# Grain density from exponentially accelerating nucleation in a film

## Question

A film of uncrystallised material turns into crystal by nucleation and growth. The following premises hold.

1. The film is a plane of unlimited extent. Every grain reaches through the whole thickness, so that a nucleus is described by its position $\mathbf r_i$ in the plane and its time of birth $t_i$. Its initial radius is zero.
2. In uncrystallised area, nuclei appear at random and independently of one another. Their rate per unit uncrystallised area and unit time is
$$I(t)=I_0\,e^{t/\tau},\qquad \tau>0,\quad -\infty<t<\infty .$$
Here $I_0$ is the rate at $t=0$. There is no limited stock of nucleation sites that could be used up.
3. A free grain boundary advances at the constant speed $v$ in every direction in the plane. It stops where it meets another grain. No nuclei form in crystal, and no grain disappears after it has formed.

Find:

- (a) the uncrystallised area fraction $\phi(t)$;
- (b) the final number of grains per unit area, $N$, and the mean grain size;
- (c) the role of the prefactor $I_0$ and the course of the transformation in time;
- (d) the change in $N$ if nucleation starts at $t=0$ instead of in the unlimited past;
- (e) the grain density for a model silicon film on preheated glass.

## Solution

### (a) Uncrystallised fraction

**Step 1: remove the effect of impingement.** Nuclei form in uncrystallised area, so their number depends on the growth that has already taken place. To remove this dependence, add fictitious nuclei in the crystallised area, at random and with the same rate $I(t)$ per unit area. Real and fictitious nuclei together form a Poisson process in the plane and in time. Its density $I(t)$ is the same at every position and does not depend on the state of the film.

Give each nucleus, real or fictitious, the arrival time
$$T_i(\mathbf r)=t_i+\frac{|\mathbf r-\mathbf r_i|}{v},$$
at which an unhindered disc growing from it would reach the point $\mathbf r$. The claim is that $\mathbf r$ crystallises at the earliest of these arrival times. Step 3 shows that the mean number of arrivals up to any time $t$ is finite. With probability one there is therefore an earliest arrival, and ties have probability zero.

*The earliest arrival belongs to a real nucleus.* Suppose nucleus $i$ is fictitious. It was born at a point that a real grain $j$ had already reached. No boundary moves faster than $v$, so $T_j(\mathbf r_i)<t_i$, apart from ties. The triangle inequality gives
$$T_j(\mathbf r)\le T_j(\mathbf r_i)+\frac{|\mathbf r-\mathbf r_i|}{v}<t_i+\frac{|\mathbf r-\mathbf r_i|}{v}=T_i(\mathbf r).$$
Hence $i$ is not the earliest.

*The earliest nucleus has a free path to the point.* Let $j$ be the earliest at $\mathbf r$, and let $\mathbf p$ be a point on the straight segment from $\mathbf r_j$ to $\mathbf r$. If another nucleus $k$ had $T_k(\mathbf p)\le T_j(\mathbf p)$, then
$$T_k(\mathbf r)\le T_k(\mathbf p)+\frac{|\mathbf r-\mathbf p|}{v}\le T_j(\mathbf p)+\frac{|\mathbf r-\mathbf p|}{v}=T_j(\mathbf r),$$
which contradicts the choice of $j$. No other grain blocks the segment, and grain $j$ reaches $\mathbf r$ at $T_j(\mathbf r)$. No grain can arrive sooner, because no boundary moves faster than $v$. This proves the claim.

**Step 2: probability that a point is still uncrystallised.** By step 1, the point $\mathbf r$ is uncrystallised at time $t$ if no nucleus has $T_i(\mathbf r)\le t$. A nucleus born at $t'$ satisfies this inequality if it lies within the distance $v(t-t')$ of $\mathbf r$, that is, in a disc of area $\pi v^2(t-t')^2$. The number of such nuclei follows a Poisson distribution with mean
$$X(t)=\int_{-\infty}^{t} I(t')\,\pi v^2(t-t')^2\,dt' .$$
This mean is called the extended area fraction. The probability of finding no such nucleus is $e^{-X(t)}$. All positions are equivalent and the film is unlimited, so this probability equals the uncrystallised area fraction:
$$\phi(t)=e^{-X(t)} .$$

**Step 3: evaluate the extended fraction.** With the age $s=t-t'$,
$$X(t)=\pi v^2 I_0\,e^{t/\tau}\int_0^\infty s^2e^{-s/\tau}\,ds .$$
The integral is $2\tau^3$, so
$$X(t)=2\pi v^2\tau^3 I_0\,e^{t/\tau} .$$
This is finite at every finite time, as step 1 required. The answer to (a) is
$$\boxed{\phi(t)=\exp\!\left(-2\pi v^2\tau^3I_0\,e^{t/\tau}\right)}$$

### (b) Final grain density and grain size

**Step 4: count the real nuclei.** In a Poisson process, the nuclei born between $t$ and $t+dt$ are independent of those born earlier. The earlier ones determine whether a given point is still uncrystallised. The mean number of real nuclei born per unit total area in this interval is therefore the product $I(t)\,\phi(t)\,dt$.

Each real nucleus yields one grain. It is born in uncrystallised area, at a positive distance from the nearest boundary with probability one, so it grows to a positive area. By premise 3 it does not disappear later. Hence
$$N=\int_{-\infty}^{\infty} I(t)\,e^{-X(t)}\,dt .$$

**Step 5: integrate.** Use $X$ itself as the variable. From step 3,
$$\frac{dX}{dt}=\frac{X}{\tau},\qquad I(t)=\frac{X}{2\pi v^2\tau^3} .$$
As $t$ runs from $-\infty$ to $\infty$, $X$ runs from $0$ to $\infty$. Therefore
$$N=\int_0^\infty \frac{X}{2\pi v^2\tau^3}\,e^{-X}\,\frac{\tau}{X}\,dX=\frac{1}{2\pi v^2\tau^2}\int_0^\infty e^{-X}\,dX .$$
The last integral equals 1, which gives
$$\boxed{N=\frac{1}{2\pi v^2\tau^2}}$$
The prefactor $I_0$ has cancelled. The dimension is that of an inverse area, since $v\tau$ is a length.

**Step 6: mean grain size.** Because $X\to\infty$ at late times, $\phi\to0$ and the grains fill the film. The mean grain area is thus
$$\bar A=\frac1N=2\pi v^2\tau^2 .$$
The circle of area $\bar A$ has the diameter $D$ given by $\pi D^2/4=2\pi v^2\tau^2$, so that
$$D=2\sqrt2\,v\tau .$$

### (c) Role of the prefactor and course in time

**Step 7: the prefactor shifts the clock.** Define the time $t_*$ by $X(t_*)=1$:
$$t_*=-\tau\ln\!\left(2\pi v^2\tau^3I_0\right).$$
Then $X(t)=e^{(t-t_*)/\tau}$, and the crystallised fraction is
$$C(t)=1-\exp\!\left[-e^{(t-t_*)/\tau}\right].$$
Multiplying $I_0$ by a factor $g$ moves $t_*$ by $-\tau\ln g$ and leaves the shape of $C$ unchanged. The rate can likewise be written without $I_0$:
$$I(t)=\frac{N}{\tau}\,e^{(t-t_*)/\tau}.$$
Two films with different $I_0$ but equal $v$ and $\tau$ therefore pass through statistically identical histories, displaced in time. Their final grain densities must agree.

**Step 8: grains present at time $t$.** Let $n(t)$ be the number of grains per unit total area at time $t$. Steps 4 and 5 with the upper limit $X(t)$ give
$$n(t)=N\int_0^{X(t)}e^{-X'}\,dX'=N\,C(t).$$
The crystallised area per existing grain, $C/n$, equals $1/N$ throughout the transformation. The growth of old grains and the birth of new, small ones balance in this mean.

The grain density rises to the same final value $N$ for all three prefactors, and a larger $I_0$ only makes the rise come earlier, without changing its shape. Plotted is $n/N$ against $t/\tau$ at fixed $v$ and $\tau$, with $I_0$ chosen so that $2\pi v^2\tau^3I_0$ equals 0.01, 1 × 10⁻⁴ and 1 × 10⁻⁶.

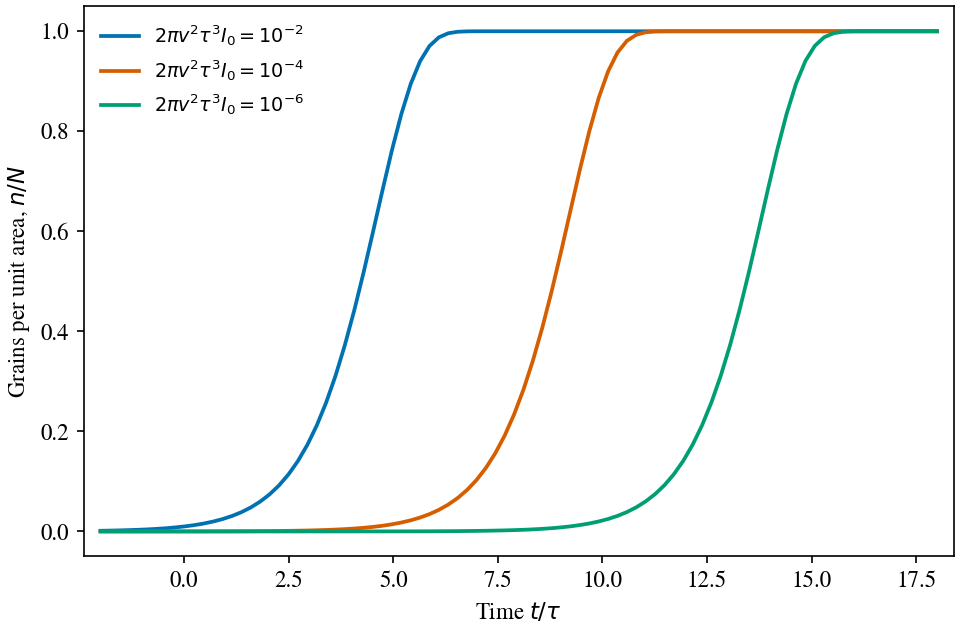

**Step 9: duration.** Solving $C(t)=c$ for the time gives $t=t_*+\tau\ln[-\ln(1-c)]$. The time between the crystallised fractions $1/10$ and $9/10$ is
$$\Delta t=\tau\ln\!\left[\frac{\ln 10}{\ln(10/9)}\right].$$
It is proportional to $\tau$ and contains neither $v$ nor $I_0$.

### (d) Nucleation that starts at a finite time

**Step 10: extended fraction with an onset.** Let $I(t)=0$ for $t<0$ and $I(t)=I_0e^{t/\tau}$ for $t\ge0$. Write $x=t/\tau$ and
$$a=2\pi v^2\tau^3I_0=\frac{I_0\tau}{N}.$$
The ages now run from $0$ to $t$. Integrating by parts twice,
$$\int_0^t s^2e^{-s/\tau}\,ds=\tau^3\left[2-(x^2+2x+2)e^{-x}\right].$$
Multiplication by $\pi v^2I_0e^{x}$ gives the new extended fraction
$$X_0=a\left(e^x-1-x-\frac{x^2}{2}\right).$$

**Step 11: ratio of the grain densities.** The argument of step 4 applies unchanged. The new density $N_0$ satisfies
$$\frac{N_0}{N}=a\int_0^\infty e^{x}\exp\!\left[-a\left(e^x-1-x-\frac{x^2}{2}\right)\right]dx .$$
With $y=ae^x$ and $dy=ae^x\,dx$ this becomes
$$\frac{N_0}{N}=\int_a^\infty \exp\!\left[-y+a\left(1+x+\frac{x^2}{2}\right)\right]dy,\qquad x=\ln\frac ya\ge0 .$$

*Lower bound.* Since $1+x+x^2/2\ge1$, the ratio is at least $e^{a}\int_a^\infty e^{-y}dy=1$.

*Upper bound.* The series of the exponential function has positive terms for $x>0$, so
$$4e^{x/2}\ge4+2x+\frac{x^2}{2}\ge1+x+\frac{x^2}{2}.$$
Moreover $a\,e^{x/2}=\sqrt{ay}$. Extending the lower limit to zero adds a positive amount, and hence
$$\frac{N_0}{N}\le\int_0^\infty e^{-y+4\sqrt{ay}}\,dy .$$
Put $y=s^2$ and complete the square with $b=2\sqrt a$:
$$\int_0^\infty 2s\,e^{-s^2+2bs}\,ds=e^{b^2}\int_{-b}^{\infty}2(w+b)e^{-w^2}\,dw=1+b\sqrt\pi\,e^{b^2}(1+\operatorname{erf}b).$$
Together,
$$\boxed{1\le\frac{N_0}{N}\le1+2\sqrt{\pi a}\;e^{4a}\left[1+\operatorname{erf}(2\sqrt a)\right]}$$

As $a\to0$ the upper bound tends to 1, and therefore $N_0\to N$. The result of (b) is thus also the limit for a finite onset when $I_0\tau\ll N$: few nuclei form during the first interval $\tau$ compared with the final number. At finite $a$ the ratio depends on $I_0$ through $a$, and the bounds limit that dependence.

### (e) Model silicon film on preheated glass

**Step 12: obtain the time constant.** A model silicon film, melted by a laser pulse, cools on preheated glass. The film temperature is taken as uniform and as falling at a constant rate $q$, including the time in which grains form. The preheated glass enters the model through $q$. The logarithm of the nucleation rate is taken to rise by $\kappa$ per kelvin of cooling. With $T_0$ the film temperature at $t=0$,
$$I=I_0\,e^{\kappa(T_0-T)}=I_0\,e^{\kappa qt},\qquad\text{so}\qquad \tau=\frac{1}{\kappa q}.$$
The speed $v$ is held constant, and nucleation starts at $t=0$. All four parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Sensitivity $\kappa$ | 0.1 K⁻¹ |
| Cooling rate $q$ | 10⁹ K/s |
| Growth speed $v$ | 10 m/s |
| Nucleation rate at onset $I_0$ | 10¹⁶ m⁻² s⁻¹ |

**Step 13: insert the values.** The time constant is $\tau=$ 10 ns, and the length $v\tau$ is 100 nm. The formulas of (b) and (c) give:

| Result of the model | Value |
|---|---|
| Grain density $N$ | 1.59 × 10⁹ cm⁻² |
| Mean grain area $\bar A$ | 6.28 × 10⁴ nm² |
| Equivalent diameter $D$ | 283 nm |
| Time $\Delta t$ from $1/10$ to $9/10$ crystallised | 30.8 ns |

**Step 14: check the effect of the onset.** Here $a=$ 6.28 × 10⁻⁶. Numerical integration of the formula in step 11 gives $N_0/N-1=$ 4.9 × 10⁻⁴, while the upper bound allows 0.0089. The grain density with the onset included is $N_0=$ 1.59 × 10⁹ cm⁻².

**Step 15: effect of the preheat in the model.** Substituting $\tau=1/(\kappa q)$ into the result of (b) gives
$$N=\frac{\kappa^2q^2}{2\pi v^2},\qquad D=\frac{2\sqrt2\,v}{\kappa q}.$$
If hotter glass halves $q$ while $\kappa$ and $v$ keep their values, $N$ falls to one quarter, here 3.98 × 10⁸ cm⁻², and $D$ doubles to 566 nm.

**Final answer:** $N=1/(2\pi v^2\tau^2)$, which for the model film is 1.59 × 10⁹ cm⁻², with an equivalent grain diameter of 283 nm.